# Inverse-time discovery rate of new VRT cells

## Premises and notation

I consider DRAM cells with variable retention time (VRT). Each cell in the model has two retention states. In the good state it holds its data for the refresh interval under test, and in the bad state it does not. I want the rate at which continuous profiling finds cells that have never failed before, and then what a hot burn-in does to that rate.

The premises are these.

1. At $t=0$ there are $M$ VRT cells, all in the good state.
2. At fixed temperature a cell leaves the good state with a constant probability per unit time, $k=1/\tau$. Here $\tau$ is the mean time to the first switch of that cell. It is a property of the cell, whereas the moment of the switch is random.
3. Over the $M$ cells, $\tau$ is log-uniform between $t_1$ and $t_2$, with $0<t_1<t_2$. The cells are independent of one another.
4. Profiling is continuous. A cell is found at the moment of its first switch and is counted once, whatever it does later.

I write $\ln$ for the natural logarithm and abbreviate

$$L=\ln\frac{t_2}{t_1}.$$

The symbol $N(t)$ is the expected number of cells found up to time $t$, and $r(t)=dN/dt$ is the expected discovery rate.

## One cell

Let $S(t)$ be the probability that a cell with mean time $\tau$ has not yet switched. To survive until $t+dt$ it must survive until $t$ and then not switch during $dt$. By premise 2 these probabilities multiply:

$$S(t+dt)=S(t)\left(1-\frac{dt}{\tau}\right)\quad\Rightarrow\quad \frac{dS}{dt}=-\frac{S}{\tau}.$$

Premise 1 gives $S(0)=1$, so

$$S(t)=e^{-t/\tau}.$$

The probability density of the first switch is $-dS/dt$, that is

$$f(t\,|\,\tau)=\frac{1}{\tau}\,e^{-t/\tau}.$$

## The population

Log-uniform means that $\ln\tau$ has a constant density between $\ln t_1$ and $\ln t_2$. That interval has length $L$, so the density of $\ln\tau$ is $1/L$. Since $d\ln\tau=d\tau/\tau$, the density of $\tau$ itself is

$$p(\tau)=\frac{1}{L\,\tau},\qquad t_1\le\tau\le t_2,$$

and its integral over the interval is $L/L=1$.

The expected discovery rate is the sum of the single-cell densities, averaged over $\tau$:

$$r(t)=M\int_{t_1}^{t_2}p(\tau)\,f(t\,|\,\tau)\,d\tau=\frac{M}{L}\int_{t_1}^{t_2}\frac{e^{-t/\tau}}{\tau^2}\,d\tau .$$

One factor $1/\tau$ comes from the population and the other from the switching probability per unit time. Together they suggest the rate $k=1/\tau$ as the variable. Then $dk=-d\tau/\tau^2$. The limits $t_1$ and $t_2$ become $1/t_1$ and $1/t_2$, and the minus sign reverses their order:

$$r(t)=\frac{M}{L}\int_{1/t_2}^{1/t_1}e^{-kt}\,dk .$$

The integral is elementary, and I get

$$\boxed{\,r(t)=\frac{M}{\ln(t_2/t_1)}\;\frac{e^{-t/t_2}-e^{-t/t_1}}{t}\,}$$

for $t>0$.

## Checks at both ends

For $t\to0$ I expand the exponentials to first order. The difference in the numerator becomes $t(1/t_1-1/t_2)$, so the rate starts at a finite value:

$$r(0)=\frac{M}{L}\left(\frac1{t_1}-\frac1{t_2}\right).$$

The integral over $k$ also shows that the rate falls throughout:

$$\frac{dr}{dt}=-\frac{M}{L}\int_{1/t_2}^{1/t_1}k\,e^{-kt}\,dk<0 .$$

Over infinite time every cell must be found. The integrand is positive, so I may exchange the order of integration:

$$\int_0^\infty r(t)\,dt=\frac{M}{L}\int_{1/t_2}^{1/t_1}dk\int_0^\infty e^{-kt}dt=\frac{M}{L}\int_{1/t_2}^{1/t_1}\frac{dk}{k}=\frac{M}{L}\,L=M .$$

The prefactor is therefore consistent with the number of cells.

## The inverse-time window

I write the rate as

$$t\,r(t)=\frac{M}{L}\,B(t),\qquad B(t)=e^{-t/t_2}-e^{-t/t_1}.$$

For $t>0$ the first exponential is below 1 and the second is positive, so $B<1$. The shortfall from 1 is

$$1-B(t)=\left(1-e^{-t/t_2}\right)+e^{-t/t_1}<\frac{t}{t_2}+e^{-t/t_1},$$

where I used $1-e^{-y}<y$ for $y>0$. Both terms on the right are small when $t_1\ll t\ll t_2$. In that window

$$r(t)\simeq\frac{M}{L\,t}.$$

The inverse-time law thus follows from a superposition of exponentials. At time $t$ the cells with $\tau\ll t$ have mostly been found, and those with $\tau\gg t$ mostly have not switched. The remaining contribution comes from $\tau$ of order $t$. Equal logarithmic intervals of $\tau$ hold equal numbers of cells, so the number found per unit of $\ln t$ stays near $M/L$.

## The cumulative count

A cell has been found by time $t$ with probability $1-e^{-t/\tau}$. Averaging over the population gives

$$N(t)=\frac{M}{L}\int_{t_1}^{t_2}\frac{1-e^{-t/\tau}}{\tau}\,d\tau .$$

I substitute $u=t/\tau$. Then $d\tau/\tau=-du/u$, and after reversing the limits

$$N(t)=\frac{M}{L}\int_{t/t_2}^{t/t_1}\frac{1-e^{-u}}{u}\,du .$$

It helps to define two functions for $x>0$:

$$G(x)=\int_0^x\frac{1-e^{-u}}{u}\,du,\qquad E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

The count is then

$$N(t)=\frac{M}{L}\left[G\!\left(\frac{t}{t_1}\right)-G\!\left(\frac{t}{t_2}\right)\right].$$

To extract the logarithm from $G$, I split its integral at $u=1$:

$$G(x)=\int_0^1\frac{1-e^{-u}}{u}du+\int_1^x\frac{du}{u}-\int_1^x\frac{e^{-u}}{u}du .$$

The second term is $\ln x$. The third is $-E_1(1)+E_1(x)$. Hence

$$G(x)=\ln x+C+E_1(x),\qquad C=\int_0^1\frac{1-e^{-u}}{u}du-\int_1^\infty\frac{e^{-u}}{u}du .$$

I integrate both parts of $C$ by parts, with $du/u=d\ln u$. The boundary terms vanish: at $u=1$ because $\ln1=0$, at $u\to0$ because $u\ln u\to0$, and at infinity because of the exponential. What remains is

$$C=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma ,$$

which is Euler's constant, $\gamma=$ 0.5772.

Inserting this form of $G$ for both arguments, the two constants cancel and the logarithms combine to $L$:

$$N(t)=M\left[1+\frac{E_1(t/t_1)-E_1(t/t_2)}{L}\right].$$

For the window I use the logarithmic form for the first argument alone:

$$N(t)=\frac{M}{L}\left[\ln\frac{t}{t_1}+\gamma+E_1\!\left(\frac{t}{t_1}\right)-G\!\left(\frac{t}{t_2}\right)\right].$$

The last two terms can be bounded. In $E_1(x)$ I replace $1/u$ by its largest value $1/x$, and in $G(y)$ I replace the integrand by its upper bound 1:

$$0<E_1(x)<\frac{e^{-x}}{x},\qquad 0<G(y)<y .$$

With $x=t/t_1\gg1$ and $y=t/t_2\ll1$, both terms are small, so

$$\boxed{\,N(t)\simeq\frac{M}{\ln(t_2/t_1)}\left[\ln\frac{t}{t_1}+\gamma\right],\qquad t_1\ll t\ll t_2\,}$$

The count grows logarithmically.

Extending a test from $t$ to $qt$, with $q>1$, adds

$$N(qt)-N(t)=\frac{M}{L}\int_t^{qt}\frac{B(s)}{s}\,ds<\frac{M}{L}\ln q .$$

This bound holds at any $t>0$, because it uses $B<1$ and no assumption about the window.

### Scatter of the count

Each cell has the same prior probability $P=N(t)/M$ of having been found by time $t$, once its unknown $\tau$ has been averaged over. The cells are independent, so the actual count is binomial with standard deviation

$$\sigma_N=\sqrt{M\,P\,(1-P)} .$$

## What a higher temperature does

I add three premises for the burn-in.

5. Every cell has $\tau(T)=\tau_\infty\,e^{E/(k_BT)}$, with a common activation energy $E>0$. The prefactor $\tau_\infty$ differs from cell to cell and carries the whole spread of $\tau$.
6. At both temperatures the refresh interval under test is chosen so that the good state passes and the bad state fails.
7. The temperature changes in a step, and the step itself switches no cell.

Let $T_u$ be the use temperature and $T_b>T_u$ the burn-in temperature. From here on, $t_1$ and $t_2$ are the limits of $\tau$ at $T_u$. The prefactor cancels in the ratio of the two mean times of a cell:

$$A=\frac{\tau(T_u)}{\tau(T_b)}=\exp\left[\frac{E}{k_B}\left(\frac1{T_u}-\frac1{T_b}\right)\right]>1 .$$

Since $A$ is the same for all cells, $\ln\tau$ shifts by the constant $-\ln A$. A uniform density of $\ln\tau$ remains uniform under such a shift. The population at $T_b$ is therefore log-uniform between $t_1/A$ and $t_2/A$, with the same $L$.

I can now reuse the discovery rate with these shortened limits:

$$r_b(t)=\frac{M}{L}\,\frac{e^{-At/t_2}-e^{-At/t_1}}{t}=A\,r_u(At),\qquad N_b(t)=N_u(At).$$

The subscripts $b$ and $u$ stand for profiling from $t=0$ at the burn-in and at the use temperature. A burn-in of length $t_b$ finds the same expected number of cells as profiling for $At_b$ at the use temperature.

In the window the factor $A$ cancels from the rate, because $r_b(t)\simeq M/(Lt)$ contains neither $t_1$ nor $t_2$ separately. The benefit of heating appears in the count, which gains $(M/L)\ln A$ as long as both $t$ and $At$ lie in the window of the use-temperature population.

## Discovery after the burn-in

Suppose the cells found during the burn-in are removed from service. A cell that remains has not left its good state. Its switching probability per unit time has no memory, so after the cooling step it continues with $1/\tau(T_u)$. Its probability of surviving the burn-in and then a use time $t$ is

$$e^{-t_b/\tau(T_b)}\,e^{-t/\tau(T_u)}=e^{-(At_b+t)/\tau(T_u)} .$$

This is the survival probability at the use temperature with $t$ replaced by $At_b+t$. The average over the population is unchanged, so the discovery rate in use is

$$r_{\text{after}}(t)=r_u(At_b+t)=\frac{M}{L}\,\frac{e^{-(At_b+t)/t_2}-e^{-(At_b+t)/t_1}}{At_b+t} .$$

At the moment of cooling, $r_{\text{after}}(0)=r_u(At_b)=r_b(t_b)/A$. The rate drops by the factor $A$.

The number of new cells found during a use time $t$ after the burn-in is

$$D(t)=N_u(At_b+t)-N_u(At_b)<\frac{M}{L}\ln\left(1+\frac{t}{At_b}\right),$$

where the inequality is the earlier bound with $q=1+t/(At_b)$.

## Numerical illustration: burn-in at 125 °C for 24 h

I take a model DRAM chip with an assumed $M=$ 2000 VRT cells. The use temperature is an assumed 55 °C, and the activation energy is an assumed 0.80 eV. At the use temperature the mean switching times run from an assumed $t_1=$ 1000 s to an assumed $t_2=$ 10¹⁰ s. All results below belong to this model.

**Shortened times.** The absolute temperatures are $T_u=$ 328.15 K and $T_b=$ 398.15 K. They give $A=$ 145. During the burn-in the mean switching times therefore run from 6.92 s to 6.92 × 10⁷ s. The logarithmic width is $L=$ 16.12. The burn-in time is more than a hundred times the lower limit and less than a hundredth of the upper one, so its end lies in the inverse-time window.

The product $t\,r(t)$, the expected number of new cells per unit of $\ln t$, is plotted against the time of profiling from $t=0$ at 55 °C and at 125 °C, with $M=$ 2000, $E=$ 0.80 eV and the above limits of $\tau$ held fixed. Each curve has a plateau at $M/L=$ 124, which is the inverse-time window. Heating moves the whole curve to shorter times by the factor $A$ and leaves the height of the plateau unchanged.

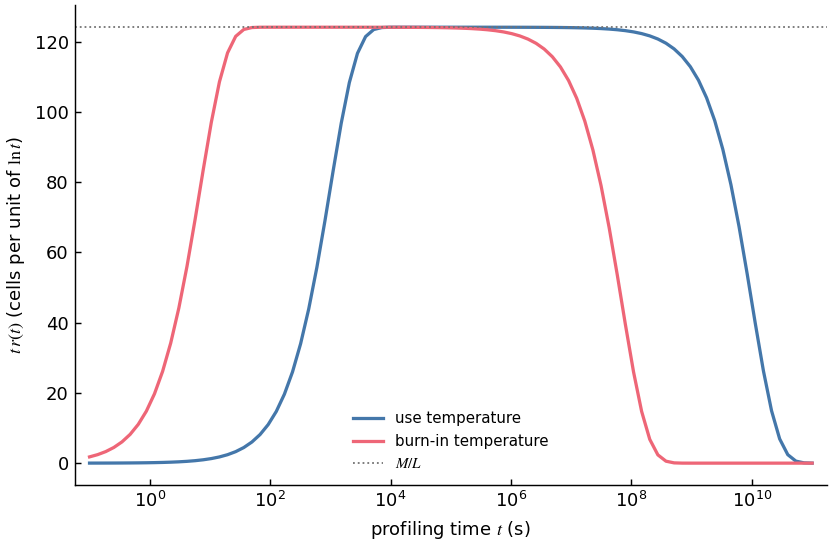

**Count.** The full expression gives $N_b(t_b)=$ 1242 cells, which is 62.1 % of the population, with a standard deviation of 21.7 cells. The logarithmic formula exceeds the full expression by 0.15 cells. An expected 758 VRT cells remain undiscovered.

**Rate.** At the end of the burn-in, new cells still appear at 5.16 per hour. After cooling to the use temperature the rate is 0.857 per day.

**Effect in use.** The burn-in is equivalent to 145 days of profiling at the use temperature. During the first day of use after it, I expect $D=$ 0.854 new cells. The same chip without burn-in would show 625 new cells during its first day at the use temperature.